Growth speed of a rough crystal-melt interface: diffusion-limited and collision-limited kinetics

Student: I want the speed V of a flat crystal front in an undercooled melt. What do I have to assume?

Lecturer: Five premises.
(1) Crystal and melt have the same composition, and we describe their atoms by one average species.
(2) The interface is at a uniform temperature T and a fixed pressure.
(3) The interface is rough: a constant fraction f of its sites are active. At an active site an atom can attach or detach, and either move leaves the number of active sites and the interface free energy unchanged.
(4) Between transfers the surroundings relax, so the attachment rate k₊ and the detachment rate k₋ per active site depend on T and pressure alone.
(5) One atomic layer has thickness λ, and each atom in it covers an area s.

V is positive when the crystal grows. The driving force is ΔG = G(melt) − G(crystal) per mole of atoms, positive below the melting temperature Tm.

Student: Then V is a count of atoms?

Lecturer: Not itself, but it follows from one. A unit area holds f/s active sites, so the net number of atoms joining the crystal per area and time is (f/s)(k₊ − k₋). Each atom adds a volume sλ. Multiplying the two gives

V = fλ(k₊ − k₋).

Student: You now need k₋. You could use detailed balance, but that is an equilibrium statement, and a growing front is not in equilibrium. Why may you use it?

Lecturer: Because I use it for the rates and not for the populations. Imagine the same site under a constraint: the crystal may contain either n or n + 1 atoms, nothing else. This constrained system does reach equilibrium. Moving one atom into the crystal lowers the free energy by ΔG/N_A, because by premise (3) the interface contributes no change. The Boltzmann distribution then gives

p(n+1)/p(n) = exp(ΔG/RT).

Detailed balance requires p(n)k₊ = p(n+1)k₋, so

k₋/k₊ = exp(−ΔG/RT).

By premise (4) the rates are the same when the constraint is lifted, so the ratio holds for the growing front too. Inserting it,

V = V₀[1 − exp(−ΔG/RT)], with V₀ = fλk₊.

At Tm, ΔG = 0 and V = 0. Above Tm, ΔG < 0 and V < 0: the crystal melts.

Student: That fixes the bracket, but V₀ still hides an unknown rate.

Lecturer: Thermodynamics fixed the ratio of the rates. The size of k₊ needs a further premise about how an atom gets across, and I will take two alternatives.

Diffusion-limited premise: an atom joins the crystal by the same kind of jump that carries it through the melt. The jumps are independent, have length λ along the growth axis, and occur at rate k₊ in each of the two directions. Each jump adds λ² to the mean square displacement, and the total jump rate along the axis is 2k₊. Hence ⟨x²⟩ = 2k₊λ²t. The diffusion coefficient D of the melt is defined by ⟨x²⟩ = 2Dt. Comparing,

k₊ = D/λ², so V₀ = fD(T)/λ.

This is the Wilson-Frenkel form.

Student: And if the atom needs no diffusive jump?

Lecturer: Then take the collision-limited premise: every atom of the melt that crosses the interface plane at an active site attaches. Let the atoms have mass m and classical Maxwell velocities, and let the melt have the crystal's number density, 1/(sλ). The one-way mean of the velocity component v toward the crystal is

u = ∫₀^∞ v √(m/(2πk_BT)) exp(−mv²/(2k_BT)) dv = √(k_BT/(2πm)).

The flux onto the plane is u/(sλ). A site of area s therefore receives atoms at the rate k₊ = u/λ, and

V₀ = fu = f√(k_BT/(2πm)).

If one assumes instead that a transfer takes the time in which sound of speed c crosses one layer, then k₊ = c/λ and V₀ = fc. The bracket is the same in all these cases, since its derivation did not use the size of k₊.

Student: People quote a linear law, V = μΔT with ΔT = Tm − T. Where does it come from, and which V₀ goes into μ?

Lecturer: Let L be the heat of melting per mole of atoms at Tm. Since ΔG = 0 there, the entropy of melting is L/Tm. At fixed pressure dΔG/dT = −ΔS, so to first order ΔG = LΔT/Tm. Now differentiate V:

dV/dT = (dV₀/dT)[1 − exp(−ΔG/RT)] + V₀ exp(−ΔG/RT) d(ΔG/RT)/dT.

At Tm the first bracket vanishes, so the temperature dependence of V₀ drops out. In the second term the exponential is 1 and the derivative is −L/(RTm²). Therefore, to first order in ΔT,

V = μΔT, with μ = V₀(Tm)L/(RTm²).

The prefactor is the one at Tm.

Student: Yet deeper undercooling raises the driving force and slows diffusion. Who wins?

Lecturer: Each in turn. Add two premises: melt and crystal have equal heat capacities, and D = D(Tm) exp[−(E/R)(1/T − 1/Tm)] with a constant E > 0. Equal heat capacities keep the enthalpy and entropy of melting at L and L/Tm, so ΔG = L(1 − T/Tm) at every T considered. Write

x = ΔG/RT = (L/R)(1/T − 1/Tm).

Differentiating the logarithm of the diffusion-limited speed with respect to 1/T gives

d ln V/d(1/T) = −E/R + (L/R)/(eˣ − 1).

Just below Tm, x is small and the right side is positive, so V rises on cooling. As x grows, the second term falls steadily toward zero, so the sign changes once. The maximum lies where eˣ = 1 + L/E, that is, at

1/T* = 1/Tm + (R/L) ln(1 + L/E).

Since the logarithm is positive, T* < Tm. At the maximum the bracket equals L/(L + E).

Student: So a maximum is the signature of diffusion control?

Lecturer: Not by itself. In the thermal-speed model V₀ varies as √T, which also falls on cooling. With y = L/RT and y_m = L/RTm, the speed is proportional to y^(−1/2)[1 − exp(−(y − y_m))]. Setting its logarithmic derivative to zero gives

exp(y − y_m) = 1 + 2y.

The left side minus the right side is convex in y, negative at y = y_m, and grows without bound. It therefore has one zero above y_m, and this model has one maximum below Tm as well. What can separate the models is where the maxima lie.

Student: Give me numbers for a deeply undercooled melt.

Lecturer: Take a model phase-change memory alloy whose molten region crystallises at T = 650 K. All its parameters are assumed: Tm = 900 K, L = 12 kJ/mol of atoms, D(Tm) = 4 × 10⁻⁹ m²/s, E = 40 kJ/mol, λ = 0.3 nm, f = 0.25 and m = 100 amu. The premises above are kept down to the lowest temperature we quote.

First the driving force: x = 0.617, so the bracket is 0.460.

Then the diffusion-limited speed: D(T) = 5.12 × 10⁻¹⁰ m²/s, V₀ = fD/λ = 0.427 m/s, and V = 0.196 m/s.

Student: What would the linear law have said?

Lecturer: μ = 5.94 mm/(s K), and multiplying by ΔT = 250 K gives 1.48 m/s. That is 7.56 times the full diffusion-limited result, so the linear law must not be carried to this undercooling in the model.

Student: And the collision-limited premise?

Lecturer: u = 92.7 m/s, V₀ = fu = 23.2 m/s, and V = 10.7 m/s. With the same f and the same driving force, the speed is 54.4 times the diffusion-limited one.

Student: Could I tell the two apart without knowing f?

Lecturer: In this model, yes, by changing the temperature slightly. The diffusion-limited maximum is at 773 K, above our T, so further cooling slows the front. The collision-limited maximum is at 386 K, below our T, so further cooling speeds it up. A constant f multiplies each curve and moves neither maximum.

Telling the two premises apart by a slight change of temperature, without knowing f, means comparing the slopes of the two speeds at our T. Here each speed is divided by its own maximum, so that f cancels, and plotted against temperature for fixed Tm = 900 K, L = 12 kJ/mol and E = 40 kJ/mol, with the premises kept down to 300 K. At the marked T = 650 K the slopes are opposite: on cooling, the diffusion-limited curve falls while the collision-limited curve still rises.

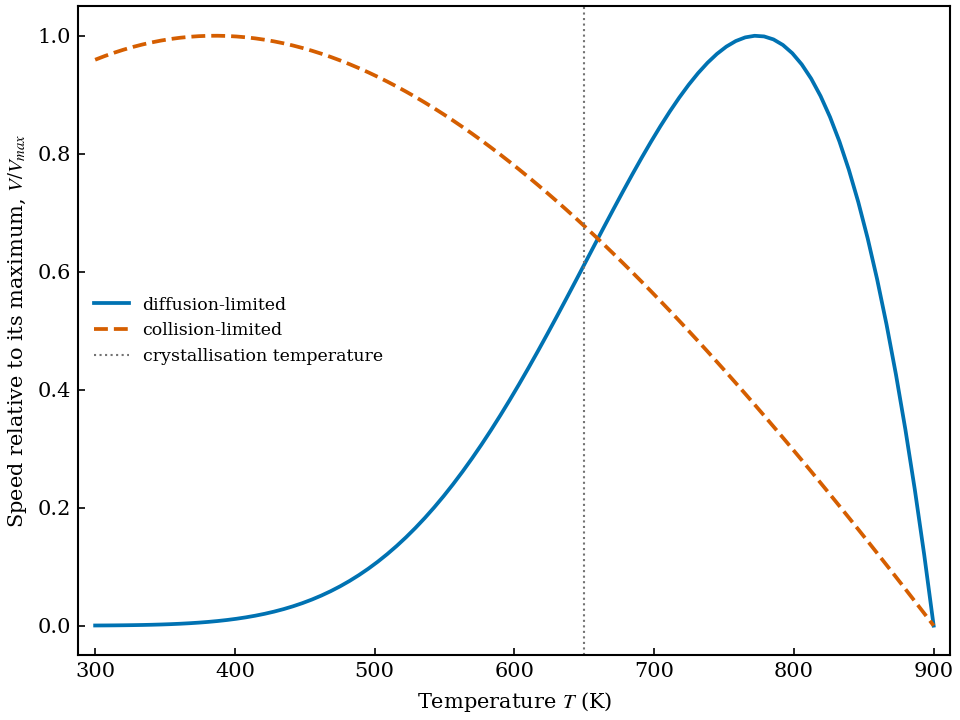

Student: How long does the molten region last under diffusion control?

Lecturer: For an assumed width of 30 nm crossed by one front at constant T, the time is w/V = 153 ns.